**Student:** In GeO$_x$, let every Ge atom have four bonds and every O atom bridge two Ge atoms. That gives $2x$ Ge–O bonds per Ge atom, so a bond goes to oxygen with probability $p=x/2$. The fraction of atoms in state Ge$^{n+}$, with $n$ bonds to oxygen, must then be

$$B_n=\binom{4}{n}p^n(1-p)^{4-n}.$$

Where is there an assumption left to question?

**Lecturer:** In the product of powers. Counting oxygen fixes the mean of $n$ at $4p$, and nothing more. Put a fraction $p$ of the atoms in Ge$^{4+}$ and the rest in Ge$^0$: the mean is again $4p$, but the distribution is different. You multiplied four probabilities, and that step needs the four bonds to be independent.

**Student:** Then give me a reason for them to be dependent.

**Lecturer:** Let each pair of oxygen bonds on the same Ge atom cost an energy $J$. Take a large, fixed network of links between Ge atoms, in which two atoms share at most one link. A link is either a direct Ge–Ge bond, $s=0$, or a Ge–O–Ge bridge, $s=1$. Apart from $J$, all arrangements with the same oxygen content have equal energy, and the arrangement is in equilibrium at temperature $T$. With $\lambda=J/k_BT$, its weight is

$$w\propto\exp\Big(\mu\sum_i s_i-\lambda\sum_a\sum_{i<j\,\in\,a}s_is_j\Big),$$

where $a$ runs over the Ge atoms and $\mu$ sets the oxygen content. At $\lambda=0$ the weight factorises over links, and your binomial returns.

**Student:** But each link belongs to two atoms. Changing one atom disturbs its neighbours, so you can't treat it alone.

**Lecturer:** We can to first order in $\lambda$, once the pairs are written around their mean:

$$s_is_j=(s_i-p)(s_j-p)+p(s_i+s_j)-p^2.$$

The constant goes into the normalisation. Each link sits in three pairs at each of its two ends, so the linear terms add $-6p\lambda s_i$ to the exponent for every link. The choice $\mu=\ln\frac{p}{1-p}+6p\lambda$ cancels them. What remains is the independent distribution times

$$\exp\Big(-\lambda\sum_a G_a\Big),\qquad G_a=\sum_{i<j\,\in\,a}(s_i-p)(s_j-p).$$

Now expand to first order and average over all links that don't touch the chosen atom. A pair on any other atom contains at least one such link, whose factor $(s-p)$ averages to zero. The neighbours drop out, and the chosen atom's own $G$ is left.

**Student:** And that depends on $n$ alone?

**Lecturer:** Count the pairs. There are $\binom n2$ with two oxygen bonds, $n(4-n)$ mixed ones and $\binom{4-n}2$ with none:

$$\begin{aligned}g_n&=\binom n2(1-p)^2-n(4-n)p(1-p)+\binom{4-n}2p^2\\&=\frac{n(n-1)}2-3pn+6p^2.\end{aligned}$$

So the distribution with its first correction is

$$\boxed{P_n=B_n\,(1-\lambda g_n)}$$

**Student:** Have you just changed the oxygen content by hand?

**Lecturer:** No. Under the binomial, both $\sum_nB_ng_n$ and $\sum_nnB_ng_n$ vanish. The fractions still add to one, and the mean is still $4p=2x$.

**Student:** Fine, but how much does it change in Ge-rich oxide with $x=$ 0.5?

**Lecturer:** Here $p=$ 0.25. For a model of that oxide, take an assumed pair cost $J=$ 5 meV and an assumed equilibration temperature $T=$ 800 K. Then $\lambda=$ 0.0725, and the formula gives:

| State | Independent bonds, $B_n$ (%) | First correction, $-\lambda B_ng_n$ (percentage points) | Corrected, $P_n$ (%) | Relative change, $-\lambda g_n$ (%) |
|---|---:|---:|---:|---:|
| Ge$^0$ | 31.64 | -0.86 | 30.78 | -2.7 |
| Ge$^{1+}$ | 42.19 | 1.15 | 43.33 | 2.7 |
| Ge$^{2+}$ | 21.09 | 0.19 | 21.28 | 0.9 |
| Ge$^{3+}$ | 4.69 | -0.38 | 4.31 | -8.2 |
| Ge$^{4+}$ | 0.39 | -0.10 | 0.30 | -24.5 |

**Student:** The largest shift in percentage points is in Ge$^{1+}$. Why say anything about Ge$^{4+}$?

**Lecturer:** Because its relative change is the largest. All six of its pairs are oxygen pairs, so $g_4=6(1-p)^2$, whereas $g_0=6p^2$. Their ratio here is 9.0.

The oxygen content $x$ is varied in the plot of the relative change $-\lambda g_n$, with $J=$ 5 meV and $T=$ 800 K held fixed. The loss of Ge$^{4+}$ is the largest relative change up to $x=1$, but it shrinks as oxygen is added, while the loss of Ge$^0$ grows until the two meet there.

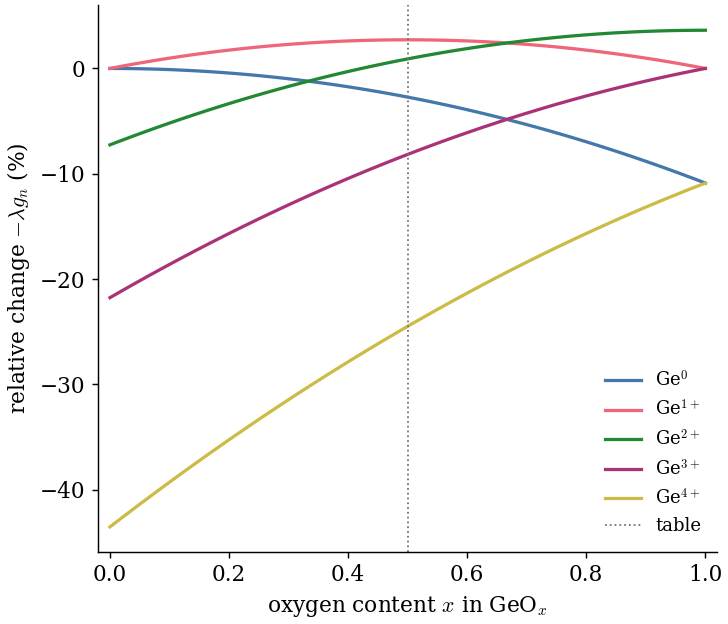

**Student:** And if oxygen bonds on one atom attract each other instead?

**Lecturer:** Then $J<0$, and every first-order correction changes sign. At this composition, Ge$^0$, Ge$^{3+}$ and Ge$^{4+}$ gain at the expense of Ge$^{1+}$ and Ge$^{2+}$. The oxygen content is the same in both cases, so it can't tell you which sign applies.